# Stokes deconvolution of instrumental broadening

## Profiles and their Fourier coefficients

A reflection recorded at constant wavelength $\lambda$ is described as a function of

$$s=\frac{2\sin\theta}{\lambda}-\frac1d ,$$

where $2\theta$ is the scattering angle and $d$ the mean spacing of the reflecting planes. Three profiles enter: the specimen profile $f(s)$, the response $g(s)$ of the instrument to an infinitely sharp line at $s=0$, and the recorded profile $h(s)$. Each is non-negative, free of background and normalised to unit area.

Two premises describe the instrument. It is **linear**: the intensities produced by different parts of $f$ add. It is **shift invariant**: across the reflection, displacing a sharp line displaces the response without changing its shape.

The Fourier coefficient of a profile $x(s)$ is written with the corresponding capital letter,

$$X(L)=\int_{-\infty}^{\infty}x(s)\,e^{2\pi iLs}\,ds , \tag{1}$$

so that $L$ is a length, $X(0)=1$ and $|X(L)|\le1$. The integral breadth $\beta$ is the area divided by the peak height. For a profile with its maximum at $s=0$ it is $\beta=1/x(0)$. The Lorentzian and the Gaussian of unit area and integral breadth $\beta$ are

$$\ell_\beta(s)=\frac{\beta}{\beta^2+\pi^2s^2},\qquad \gamma_\beta(s)=\frac1\beta\,e^{-\pi s^2/\beta^2}. \tag{2}$$

The result to be derived has three parts. First, wherever $G(L)\neq0$, the specimen coefficient is the Stokes quotient

$$F(L)=\frac{H(L)}{G(L)} . \tag{3}$$

Second, the breadths obey

$$\beta_f=\beta_h-\beta_g\quad(f,g\text{ both Lorentzian}),\qquad \beta_f^2=\beta_h^2-\beta_g^2\quad(f,g\text{ both Gaussian}). \tag{4}$$

Third, if $h$ is estimated from a fixed number $N$ of independent counts and $G$ is known, the estimate $\hat F$ obtained from (3) has the mean square error

$$\sigma_F^2\equiv\big\langle|\hat F-F|^2\big\rangle=\frac{1-|H|^2}{N\,|G|^2}. \tag{5}$$

A hat marks an estimate from counts, and angle brackets denote the average over repetitions of the measurement. The error includes both the real and the imaginary part.

## First route: transforming the convolution integral

### The quotient

The part of the specimen profile between $u$ and $u+du$ carries the intensity $f(u)\,du$. By shift invariance the instrument spreads it into $g(s-u)f(u)\,du$, and by linearity these contributions add:

$$h(s)=\int_{-\infty}^{\infty}f(u)\,g(s-u)\,du\equiv(f*g)(s). \tag{6}$$

Insert (6) into (1). The modulus of the integrand is $f(u)g(s-u)$, whose double integral is 1, so Fubini's theorem allows the order of integration to be exchanged. With $w=s-u$ the exponential separates:

$$H(L)=\int f(u)\,e^{2\pi iLu}\,du\int g(w)\,e^{2\pi iLw}\,dw=F(L)\,G(L).$$

Division by $G(L)\ne0$ gives (3). No symmetry of the profiles has been used, so the coefficients are in general complex. With subscripts $r$ and $i$ for real and imaginary parts, (3) reads

$$F_r=\frac{H_rG_r+H_iG_i}{G_r^2+G_i^2},\qquad F_i=\frac{H_iG_r-H_rG_i}{G_r^2+G_i^2}.$$

At a zero of $G$ the product $H$ vanishes whatever the value of $F$. If $G$ has no zeros, $F$ is fixed for all $L$, and the uniqueness theorem for Fourier transforms then fixes $f$. If $F$ is also integrable, the inversion theorem gives

$$f(s)=\int_{-\infty}^{\infty}F(L)\,e^{-2\pi iLs}\,dL,\qquad \frac1{\beta_f}=\int_{-\infty}^{\infty}F(L)\,dL , \tag{7}$$

where the second relation is for a maximum at $s=0$.

### The breadths

For the Lorentzian and $L>0$, close the contour of (1) in the upper half plane. The pole at $s=i\beta/\pi$ has the residue $e^{-2\beta L}/(2\pi i)$, and the transform is even in $L$ because the profile is even.

For the Gaussian, $\gamma_\beta'=-2\pi s\gamma_\beta/\beta^2$. Differentiating (1) with respect to $L$ and integrating by parts therefore gives $dX/dL=-2\pi\beta^2LX$, to be solved with $X(0)=1$. The two transforms are

$$\ell_\beta\;\to\;e^{-2\beta|L|},\qquad \gamma_\beta\;\to\;e^{-\pi\beta^2L^2}. \tag{8}$$

In a product of two Lorentzian coefficients the breadths add, and in a product of two Gaussian coefficients their squares add. This proves (4). Conversely, if $h$ and $g$ are both Lorentzian or both Gaussian, with $\beta_h>\beta_g$, the quotient is

$$F=e^{-2(\beta_h-\beta_g)|L|}\qquad\text{or}\qquad F=e^{-\pi(\beta_h^2-\beta_g^2)L^2},$$

so $f$ has the same shape as well.

The convolution of a Lorentzian of breadth $b_L$ with a Gaussian of breadth $b_G$ is a Voigt profile, with the coefficient $\exp(-2b_L|L|-\pi b_G^2L^2)$. Completing the square in the integral of (7) gives its breadth,

$$\beta_V(b_L,b_G)=\frac{b_G\,e^{-\kappa^2}}{\operatorname{erfc}\kappa},\qquad \kappa=\frac{b_L}{\sqrt\pi\,b_G}. \tag{9}$$

When one Voigt coefficient is divided by another, the Lorentzian components subtract linearly and the Gaussian components subtract in quadrature. For Voigt profiles the rules (4) thus apply to the components, and the total breadth follows from (9).

### The noise

Let the counts arrive at positions $s_1,\dots,s_N$, drawn independently from the density $h$. The estimate of the coefficient is

$$\hat H(L)=\frac1N\sum_{a=1}^{N}e^{2\pi iLs_a}.$$

Each term has the mean $H$ and the modulus 1, so its mean square deviation from $H$ is $1-|H|^2$. Cross terms between different counts average to zero by independence. With $\delta H=\hat H-H$,

$$\langle\delta H\rangle=0,\qquad\big\langle|\delta H|^2\big\rangle=\frac{1-|H|^2}{N}.$$

For known $G$ the error of $\hat F=\hat H/G$ is $\delta H/G$, which proves (5). The root mean square noise of $\hat H$ is multiplied by $1/|G|$.

If $G$ is itself estimated from $N_g$ counts in a separate measurement, the error to first order in $\delta G/G$ is

$$\delta F=\frac{\delta H-F\,\delta G}{G}. \tag{10}$$

The two measurements are independent, so this linearised error has the mean square

$$\big\langle|\delta F|^2\big\rangle=\frac1{|G|^2}\left[\frac{1-|H|^2}{N}+|F|^2\,\frac{1-|G|^2}{N_g}\right]. \tag{11}$$

The expansion presupposes $N_g|G|^2\gg1$. Both sources of noise carry the same factor $1/|G|^2$.

## Second route: diagonalising the instrument matrix

### The quotient

This route starts from a finite set of channels and uses the symmetry of the instrument in place of the convolution theorem. Take $P$ channels of width $\Delta$, centred at $s_j=j\Delta$, and close the window into a ring by counting $j$ modulo $P$. Represent the specimen by sharp lines of weight $f_j$ at the channel centres. Let $h_j$ be the probability that a count falls in channel $j$, and let $g_j$ be that probability for a single sharp line in channel 0. These numbers form column vectors $\mathbf f$, $\mathbf h$ and $\mathbf g$, each with components that sum to 1.

Linearity means that a matrix $M$ exists with $\mathbf h=M\mathbf f$. Define the shift $T$ by $(T\mathbf x)_j=x_{j-1}$. Shift invariance is then the statement

$$MT=TM .$$

Consider the $P$ vectors

$$(\mathbf v_n)_j=e^{-2\pi inj/P},\qquad -\frac P2<n\le\frac P2 .$$

Substitution shows that $T\mathbf v_n=e^{2\pi in/P}\mathbf v_n$, and summing a geometric series shows that $\mathbf v_m^\dagger\mathbf v_n=P\delta_{mn}$, where the dagger denotes the conjugate transpose. Any vector can therefore be expanded as

$$\mathbf x=\frac1P\sum_nX_n\mathbf v_n,\qquad X_n=\mathbf v_n^\dagger\mathbf x=\sum_jx_j\,e^{2\pi iL_ns_j},\qquad L_n=\frac{n}{P\Delta}. \tag{12}$$

The coordinates $X_n$ are the coefficients (1) of the set of lines, taken at the lengths $L_n$.

Because $M$ commutes with $T$, the vector $M\mathbf v_n$ lies in the same eigenspace of $T$ as $\mathbf v_n$. The $P$ eigenvalues of $T$ are distinct, so each eigenspace is one-dimensional and $M\mathbf v_n=\mu_n\mathbf v_n$ for some number $\mu_n$.

To find $\mu_n$, apply $M$ to the sharp line $\mathbf e_0$ in channel 0. All its coordinates equal 1, and its image is $\mathbf g$ by definition:

$$\mathbf g=M\mathbf e_0=\frac1P\sum_n\mu_n\mathbf v_n .$$

Comparison with (12) gives $\mu_n=G_n$. The Fourier coefficients of the instrumental profile are the eigenvalues of the instrument matrix.

Now let $\hat{\mathbf h}$ hold the observed fractions of the counts, and seek the vector $\mathbf f$ that minimises the squared residual, with no constraint on the signs of its components. By orthogonality,

$$\|\hat{\mathbf h}-M\mathbf f\|^2=\frac1P\sum_n|\hat H_n-G_nF_n|^2 .$$

Each term contains a single unknown. If no $G_n$ vanishes, $M$ is invertible, the minimum is zero, and it is reached at

$$\hat F_n=\frac{\hat H_n}{G_n}.$$

For noise-free data this is (3) at $L=L_n$. If some $G_n$ vanishes, $\mathbf v_n$ lies in the null space of $M$ and the residual does not depend on $F_n$.

### The breadths

Column $k$ of $M$ is $MT^k\mathbf e_0=T^k\mathbf g$, so $h_j=\sum_kg_{j-k}f_k$. Let the weights be samples of the shapes (2), $f_k=\Delta\,f(k\Delta)$ and $g_j=\Delta\,g(j\Delta)$, and take $\Delta\to0$ with $P\Delta\to\infty$. The sum for $h_j/\Delta$ becomes an integral over $u=k\Delta$, which can be evaluated without any transform.

For two Gaussians put $B^2=\beta_f^2+\beta_g^2$. The exponent is rearranged with

$$\frac{u^2}{\beta_f^2}+\frac{(s-u)^2}{\beta_g^2}=\frac{B^2}{\beta_f^2\beta_g^2}\left(u-\frac{\beta_f^2}{B^2}s\right)^2+\frac{s^2}{B^2}.$$

The integral over $u$ supplies the factor $\beta_f\beta_g/B$, and with the prefactor $1/(\beta_f\beta_g)$ there remains $h=B^{-1}e^{-\pi s^2/B^2}$. This is a Gaussian with $\beta_h=B$.

For two Lorentzians put $a=\beta_f/\pi$ and $b=\beta_g/\pi$. Then

$$h(s)=\frac{ab}{\pi^2}\int_{-\infty}^{\infty}\frac{du}{(u^2+a^2)\,[(s-u)^2+b^2]} .$$

The poles in the upper half plane lie at $u=ia$ and $u=s+ib$, and their residues give

$$h(s)=\frac1\pi\left[\frac{b}{(s-ia)^2+b^2}+\frac{a}{(s+ib)^2+a^2}\right]=\frac1\pi\,\frac{a+b}{s^2+(a+b)^2}.$$

In the last step the factor $s-i(a-b)$, common to both denominators, cancels against the numerator of the sum. The case of coincident poles follows by continuity. The result is a Lorentzian with $\beta_h=\pi(a+b)=\beta_f+\beta_g$, which completes (4).

### The noise

The $N$ counts are distributed over the channels multinomially, so the observed fractions have the covariance matrix

$$C_{jk}=\frac{h_j\delta_{jk}-h_jh_k}{N}.$$

The solution $\hat{\mathbf f}=M^{-1}\hat{\mathbf h}$ has the covariance $M^{-1}C\,(M^{-1})^{\dagger}$. Since $M$ is diagonal in an orthogonal basis, $\mathbf v_n^\dagger M^{-1}=\mathbf v_n^\dagger/G_n$. Projecting the covariance on $\mathbf v_n$ gives

$$\big\langle|\hat F_n-F_n|^2\big\rangle=\frac{\mathbf v_n^\dagger C\,\mathbf v_n}{|G_n|^2}=\frac{\sum_jh_j-|H_n|^2}{N|G_n|^2}=\frac{1-|H_n|^2}{N|G_n|^2},$$

which is (5). An error in the measured response changes $M$ by a matrix $\delta M$ with eigenvalues $\delta G_n$. To first order $\delta\mathbf f=M^{-1}(\delta\mathbf h-\delta M\,\mathbf f)$, whose coordinates reproduce (10) and hence (11).

The matrix form also shows that this noise cannot be reduced by another unbiased linear estimate. If $\mathbf w^\dagger\hat{\mathbf h}$ has the mean $F_n$ for every specimen, then $\mathbf w^\dagger M=\mathbf v_n^\dagger$. For invertible $M$ this equation has the single solution $\mathbf w^\dagger=\mathbf v_n^\dagger/G_n$, which is the Stokes quotient.

## The largest usable length

Take $G$ as known. With $H=FG$, equation (5) becomes

$$\sigma_F^2=\frac1N\left(\frac1{|G|^2}-|F|^2\right).$$

Call a coefficient usable if $\sigma_F$ does not exceed a chosen tolerance $\eta$, with $\eta^2N>1$. Because $0\le|F|\le1$, the coefficient is usable for any specimen when $|G|^{-2}\le\eta^2N$, and for no specimen when $|G|^{-2}>\eta^2N+1$. Inserting (8) into the first condition gives the limit

$$L_\eta=\frac1{\beta_g}\sqrt{\frac{\ln(\eta^2N)}{2\pi}}\quad(g\text{ Gaussian}),\qquad L_\eta=\frac{\ln(\eta^2N)}{4\beta_g}\quad(g\text{ Lorentzian}). \tag{13}$$

The second condition gives the same expressions with $\eta^2N+1$ in the logarithm. The usable range is inversely proportional to the instrumental breadth. For Gaussian resolution it grows with the number of counts as the square root of a logarithm.

A criterion on the relative error involves the specimen as well. From (5),

$$\frac{\sigma_F}{|F|}=\sqrt{\frac{|H|^{-2}-1}{N}},$$

which equals the relative error of $\hat H$, since the division scales signal and noise alike. The noise equals the signal where $|H|^2=1/(N+1)$. For a recorded Voigt profile with components $b_L$ and $b_G$ this condition is the quadratic $\pi b_G^2L^2+2b_LL=\tfrac12\ln(N+1)$, with the positive root

$$L_1=\frac{\sqrt{b_L^2+\tfrac\pi2\,b_G^2\ln(N+1)}-b_L}{\pi b_G^2}. \tag{14}$$

## Example: a model nickel contact layer

Consider a model nickel layer made of columns whose (111) planes are parallel to the surface, measured in symmetric reflection with X-rays of wavelength 0.154 nm. Assume a plane spacing $d$ = 0.2 nm and a Gaussian resolution with $\beta_g$ = 0.02 nm⁻¹. Since $ds=\cos\theta\,d(2\theta)/\lambda$, this corresponds to an integral breadth of 0.00334 rad in $2\theta$. The results below belong to the model.

**Column lengths.** Let each column scatter kinematically as a continuous rod, and let the intensities of different columns add. A column of length $t$ has an amplitude proportional to $\int_0^te^{2\pi isz}\,dz$. The transform of its intensity is proportional to $t-|L|$ for $|L|<t$ and vanishes beyond. This is the overlap of the column with a copy displaced by $L$, so $L$ is a distance normal to the planes. Averaging over an assumed distribution $e^{-t/D}/D$ and normalising gives the factor $e^{-|L|/D}$. By (8) this is a Lorentzian with $b_L=1/(2D)$. An assumed mean length $D$ = 30 nm gives $b_L$ = 0.0167 nm⁻¹.

**Stresses.** Let each column carry a uniform equibiaxial stress $\tau$ in the plane of the layer. In the cubic axes this stress has diagonal components $2\tau/3$ and off-diagonal components $-\tau/3$. Hooke's law gives diagonal strains $2\tau/[3(C_{11}+2C_{12})]$ and off-diagonal tensor strains $-\tau/(6C_{44})$. The strain along [111] is the former plus twice the latter:

$$\varepsilon=\left[\frac{2}{3(C_{11}+2C_{12})}-\frac1{3C_{44}}\right]\tau .$$

The compiled room-temperature values for nickel listed by Blaschke are $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. Assume that $\tau$ is normally distributed, independently of $t$, with zero mean and a standard deviation of 500 MPa. The root mean square strain is then $\varepsilon_{\rm rms}$ = 7.44 × 10⁻⁴.

To first order a strain shifts the line by $-\varepsilon/d$. Averaging the phase $e^{-2\pi iL\varepsilon/d}$ gives the factor $\exp(-2\pi^2\varepsilon_{\rm rms}^2L^2/d^2)$, a Gaussian of breadth $b_S=\sqrt{2\pi}\,\varepsilon_{\rm rms}/d$ = 0.00933 nm⁻¹.

**Coefficients and errors.** The specimen and the recorded line have

$$F=e^{-2b_L|L|-\pi b_S^2L^2},\qquad H=e^{-2b_L|L|-\pi b_G^2L^2},\qquad b_G^2=b_S^2+\beta_g^2 .$$

For $N$ = 10⁶ counts, (3) and (5) give the following values.

| $L$ (nm) | $G$ | $H$ | $F=H/G$ | $\sigma_F$ |
|---|---|---|---|---|
| 10 | 0.882 | 0.615 | 0.697 | 8.94 × 10⁻⁴ |
| 30 | 0.323 | 0.0928 | 0.288 | 0.00309 |
| 50 | 0.0432 | 0.00412 | 0.0953 | 0.0231 |
| 60 | 0.0108 | 5.48 × 10⁻⁴ | 0.0506 | 0.0922 |

With the tolerance $\eta$ = 0.02, equation (13) gives $L_\eta$ = 48.83 nm, and no specimen meets the tolerance beyond 48.84 nm. Multiplying the counts by 100 moves $L_\eta$ to 64.9 nm, a factor of 1.33. By (14) the noise equals the signal at $L_1$ = 57.2 nm. Accordingly the error exceeds the tolerance in the third row and exceeds $F$ itself in the fourth.

The coefficients $F$, $G$ and $H$, the noise of $\hat H$ and the error $\sigma_F$ are plotted against $L$ on a logarithmic scale, for the model layer with $\beta_g$ = 0.02 nm⁻¹ and $N$ = 10⁶ counts. The noise of $\hat H$ levels off at $1/\sqrt N$, but division by the falling $G$ makes $\sigma_F$ rise steeply, so that it passes the tolerance $\eta$ = 0.02 just beyond $L_\eta$. It overtakes $F$ at $L_1$, the same length at which $H$ sinks below its own noise.

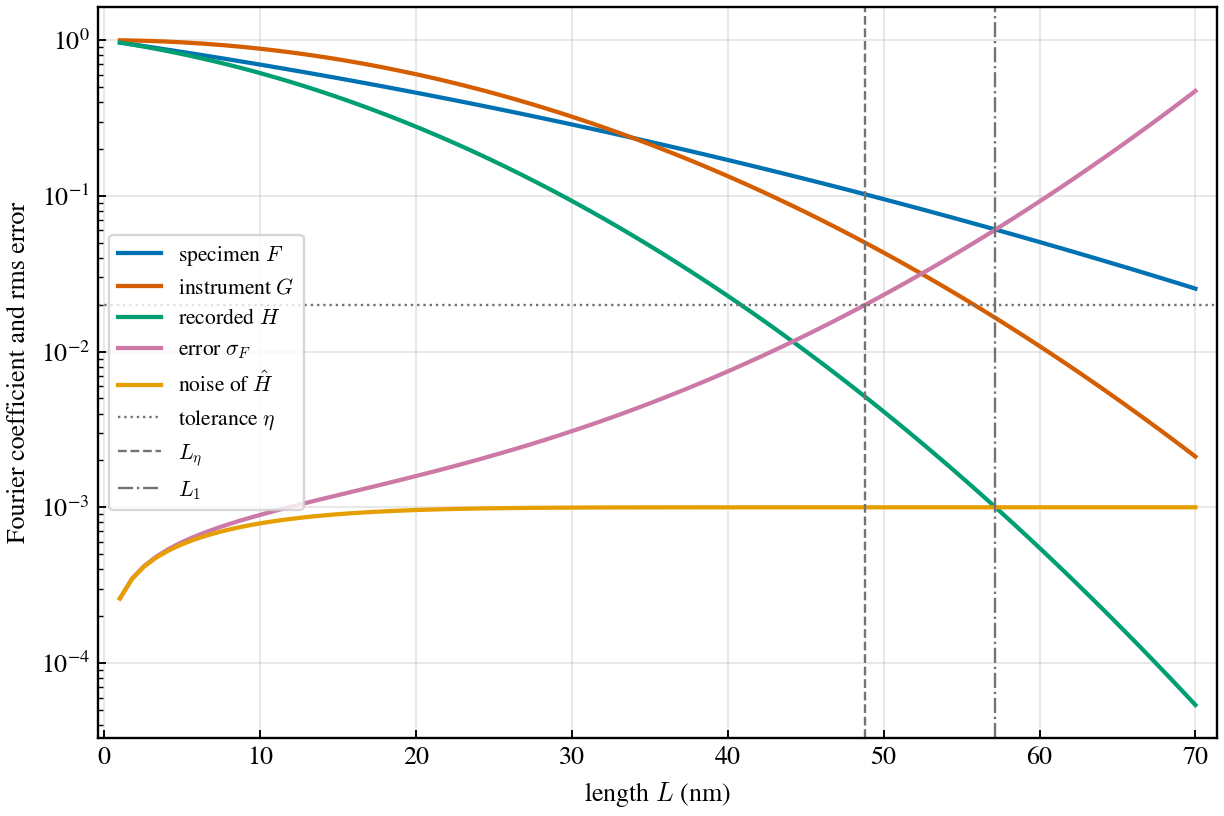

**Breadths.** Equation (9) gives $\beta_h=\beta_V(b_L,b_G)$ = 0.0337 nm⁻¹ and $\beta_f=\beta_V(b_L,b_S)$ = 0.0219 nm⁻¹. Linear subtraction of the total breadths would give 0.0137 nm⁻¹, which is 38% too small. Subtraction in quadrature would give 0.0271 nm⁻¹, which is 23% too large. The model satisfies neither shape condition of (4), whereas the quotient (3) needs no such condition.

## What each route assumes

**Premises common to both.** Both routes need a linear, shift-invariant instrument, profiles without background, and $G\ne0$ at the length considered. Both take $g$ to be the response to a sharp line. If it is measured on a standard with its own coefficient $F_0$, the divisor is $F_0G$ and the quotient is $F/F_0$. The error (5) assumes independent counts with a fixed total and a known $G$. Equation (11) replaces the known $G$ by an independent measurement with $N_g|G|^2\gg1$.

**The first route** assumes integrable profiles known on the whole $s$ axis, and counts whose positions are recorded without binning. In return it gives $F$ at every $L$ where $G\neq0$, together with the converse of the breadth rules.

The effect of truncating $h$ can be bounded when the coefficient $G$ of the untruncated response is known. Suppose a window cuts off a fraction $q$ of the area of $h$, and let $H_{\rm in}$ and $H_{\rm out}$ be the coefficients of the retained and the discarded part, each normalised to unit area. Then $H=(1-q)H_{\rm in}+qH_{\rm out}$, so $|H_{\rm in}-H|=q\,|H_{\rm in}-H_{\rm out}|\le2q$. The quotient $H_{\rm in}/G$ therefore differs from $F$ by at most $2q/|G|$, a bound that does not decrease with $N$.

**The second route** assumes equal channels, a window closed into a ring, and a specimen made of lines at the channel centres. It obtains (3) and (5) by finite linear algebra, at lengths spaced by $1/(P\Delta)$ and reaching at most $1/(2\Delta)$. For invertible $M$ it also proves that the quotient is the unique unbiased linear estimate. Its breadth rules need the further limit of fine channels and a wide window.

**The connection between them** follows from Poisson's summation formula. Integrate the continuous profiles $h$ and $g$ over each channel and wrap their tails around the ring. Provided the series converges absolutely, the channel coefficients of either profile are

$$X_n=\sum_{m=-\infty}^{\infty}X\!\left(L_n+\frac m\Delta\right)\frac{\sin[\pi(L_n\Delta+m)]}{\pi(L_n\Delta+m)},$$

where the fraction is read as 1 at zero argument. If $G$ vanishes for $|L|\ge1/(2\Delta)$, so does $H$, and for $|L_n|<1/(2\Delta)$ every term with $m\ne0$ is zero. The remaining channel factor is the same for $h$ and $g$ and cancels, leaving $H_n/G_n=F(L_n)$. For Gaussian resolution each term with $m\ne0$, in either sum, is bounded in modulus by $\exp[-\pi\beta_g^2(L_n+m/\Delta)^2]$. The sum of these bounds tends to zero as $\Delta\to0$ at fixed $L_n$, and the two routes give the same coefficient in that limit.